# Inferring flux divergence from shifted alignment marks

A mark buried under an opaque metal film is read through the relief of the film's top surface. If the metal arrives obliquely, that relief moves sideways as the film grows. Here the movement is used backwards: mark displacements across a wafer reveal how the incoming flux fans out.

## The problem

A collimated tungsten film covers grating marks on a 300 mm wafer. The marks lie along one diameter, with coordinate $x$ measured from the wafer centre, and their lines run perpendicular to it. The displacement $u$ is the visible mark position after deposition minus the position before, positive towards $+x$.

The data below were made for this exercise and rounded as readings are. Each $u$ stands for a mean of repeated readings.

| $x$ (mm) | $u$ (nm) |
|---|---|
| -140 | 6.2 |
| -70 | 3.2 |
| 0 | 0.5 |
| 70 | -2.2 |
| 140 | -5.2 |

Each displacement has standard error $\sigma_u=$ 0.1 nm, rounding included. The film thickness, measured vertically on flat ground, is $t=$ 200 nm with standard error $\sigma_t=$ 2 nm. All errors are independent with zero mean.

Let $\theta$ be the angle between the wafer normal and the direction from which the net flux arrives, positive when that direction leans towards $+x$. The model is

$$\theta(x)=s\,\frac{x}{L},\qquad L>0,\quad s=\pm1 .$$

For $s=+1$ the arrival direction leans outward, and for $s=-1$ it leans towards the wafer axis. **Find $s$ and $L$, with the standard error of $L$.**

The premises are:

- Atoms travel in straight lines and stay where they land.
- The film has uniform density, and $t$ is the same at every mark.
- No part of a mark is shadowed from any incoming ray.
- The flux direction is constant during growth and across the width of one mark.
- Apart from the growth effect, the readings contain at most a common translation $c$.

## Step 1: How does the relief grow?

**Predict:** which side of a ridge receives more metal, the side facing the source or the side facing away?

Let the net volume flux have downward component $F_z$ and component $F_x=F_z\tan\theta$ towards $-x$. For a surface $z=h(x)$, the upward normal multiplied by the surface element is $(-h_x,1)\,dx$ per unit length of line, where $h_x=\partial h/\partial x$. The volume received per unit horizontal area and time is therefore

$$-(-F_x,-F_z)\cdot(-h_x,1)=F_z-F_xh_x=F_z(1-h_x\tan\theta).$$

With the source towards $+x$, the side facing it has $h_x<0$ and receives more. Because the expression is linear in the flux, rays from several directions add, and their vector sum fixes $\theta$.

Using the flat-ground thickness $t$ as the growth variable, $dt=F_z\,d(\text{time})$, gives

$$\frac{\partial h}{\partial t}=1-\tan\theta\,\frac{\partial h}{\partial x}.$$

**Predict:** does the ridge change shape, or does it travel?

For an initial profile $h_0(x)$ the solution is

$$h(x,t)=t+h_0(x-t\tan\theta).$$

Differentiation confirms it: $\partial h/\partial t=1-\tan\theta\,h_0'$ and $\partial h/\partial x=h_0'$. The relief rises by $t$ and travels towards the source by $t\tan\theta$, with its shape unchanged.

## Step 2: What pattern appears across the wafer?

For small angles $\tan\theta=\theta+\theta^3/3+\dots$, so to first order

$$u(x)=c+kx,\qquad k=s\,\frac{t}{L}.$$

The slope $k$ is a linear wafer scaling of magnitude $t/L$. It is an expansion for $s=+1$ and a contraction for $s=-1$.

**Predict:** could the displacements alone determine $L$?

They could not. Doubling both $t$ and $L$ leaves $k$ unchanged, so within this linear model the displacements fix the ratio $t/L$. The separate thickness reading is what turns that ratio into $L$.

## Step 3: Extract the slope

Minimise $\sum_i(u_i-c-kx_i)^2$. Setting the derivatives with respect to $c$ and $k$ to zero, and using $\sum_i x_i=0$ for these positions, gives

$$\hat c=\frac1N\sum_i u_i,\qquad \hat k=\frac{\sum_i x_iu_i}{\sum_i x_i^2},\qquad N=5 .$$

The data yield $\hat c=$ 0.500 nm and $\hat k=$ −4.03 × 10⁻⁸.

**Predict:** before reading on, decide from the sign of $\hat k$ which way the flux leans.

The slope is negative, so the mark pattern has contracted. Marks move towards the source, hence the arrival direction leans towards the wafer axis and $s=-1$.

Now carry the errors through. The estimate $\hat k$ is a weighted sum of readings with weights $x_i/\sum_j x_j^2$. For independent errors the variances add with squared weights:

$$\sigma_k^2=\sigma_u^2\,\frac{\sum_i x_i^2}{\left(\sum_j x_j^2\right)^2}
\quad\Longrightarrow\quad
\sigma_k=\frac{\sigma_u}{\sqrt{\sum_i x_i^2}} .$$

This gives $\sigma_k=$ 4.52 × 10⁻¹⁰. The slope lies 89 standard errors below zero, which settles the sign.

To check the straight line, form the residual sum

$$Q=\frac{1}{\sigma_u^2}\sum_i(u_i-\hat c-\hat kx_i)^2 .$$

If the model holds and the errors are Gaussian, $Q$ has mean $N-2=3$ and standard deviation $\sqrt6$. The data give $Q=$ 3.60, within one standard deviation of the mean.

## Step 4: Infer $L$ and its error

Inverting the slope formula gives

$$\hat L=\frac{t}{|\hat k|}.$$

**Predict:** does a thickness reading that is too high make $\hat L$ too large or too small?

It makes $\hat L$ too large by the same fraction. Small errors obey

$$\frac{\delta L}{L}=\frac{\delta t}{t}-\frac{\delta|k|}{|k|}.$$

Squaring and averaging removes the cross term, because the thickness and displacement errors are independent:

$$\left(\frac{\sigma_L}{L}\right)^2=\left(\frac{\sigma_t}{t}\right)^2+\left(\frac{\sigma_k}{k}\right)^2 .$$

| Source of error | Relative contribution (%) |
|---|---|
| Thickness, $\sigma_t/t$ | 1 |
| Slope, $\sigma_k/\lvert k\rvert$ | 1.12 |
| Combined, $\sigma_L/L$ | 1.50 |

**Result:** $s=-1$ and $L=$ 4.96 m, with standard error 0.075 m.

The small-angle step can now be checked. At the wafer edge $|\theta|=$ 30.2 mrad, and the first omitted term changes the displacement by a fraction $\theta^2/3=$ 3.0 × 10⁻⁴. This is smaller than the relative standard error of $L$.

## Step 5: Predict the edge displacement

Relative to the centre, a mark at the edge radius $r_e=$ 150 mm moves by $\hat kr_e=$ −6.04 nm, with standard error $\sigma_kr_e=$ 0.068 nm. The minus sign means inward.

**Predict:** suppose you compute this displacement from the stored values of $t$ and $L$ instead. May you combine their errors as if they were independent?

You may not, because $\hat L$ was calculated from the same $t$. The relative error of the ratio is

$$\frac{\delta t}{t}-\frac{\delta L}{L}=\frac{\delta|k|}{|k|},$$

so the thickness error cancels. Treating $t$ and $L$ as independent would give a relative error of 1.80 % in place of the correct 1.12 %.

**Last prediction:** if the displacement readings are repeated without limit while the thickness reading is kept, where does the error of $L$ end?

With independent repeats $\sigma_k$ tends to zero, and $\sigma_L/L$ tends to $\sigma_t/t=$ 1 %. The edge displacement has no such floor in this model, since it depends on $\hat k$ and not on $t$ separately.

The number $n$ of independent displacement data sets averaged is varied in the figure, with $\hat k=$ −4.03 × 10⁻⁸, $t=$ 200 nm, $\sigma_t=$ 2 nm and a single-set error $\sigma_u=$ 0.1 nm held fixed. The relative error of $L$ levels off at the thickness floor, while that of the edge displacement keeps falling as $1/\sqrt n$.

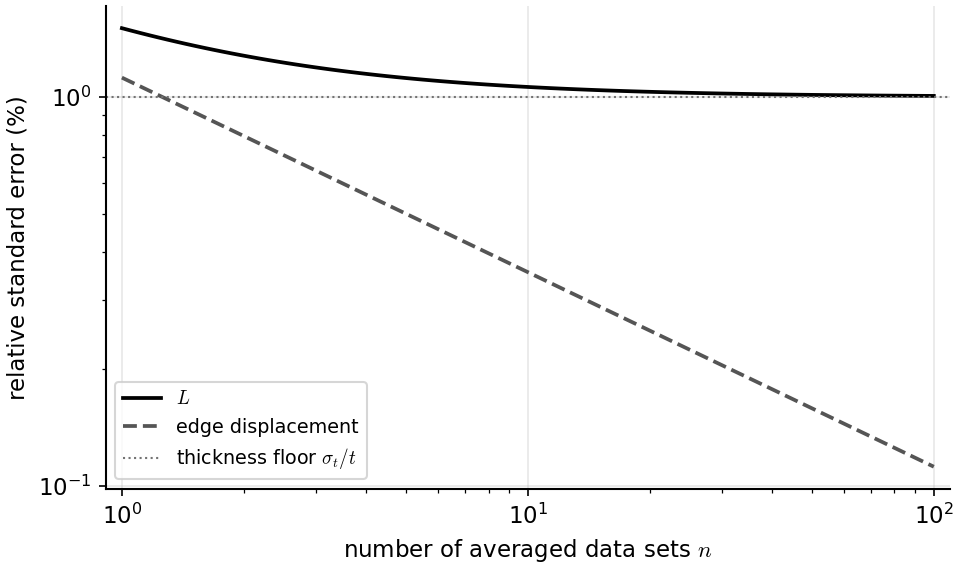

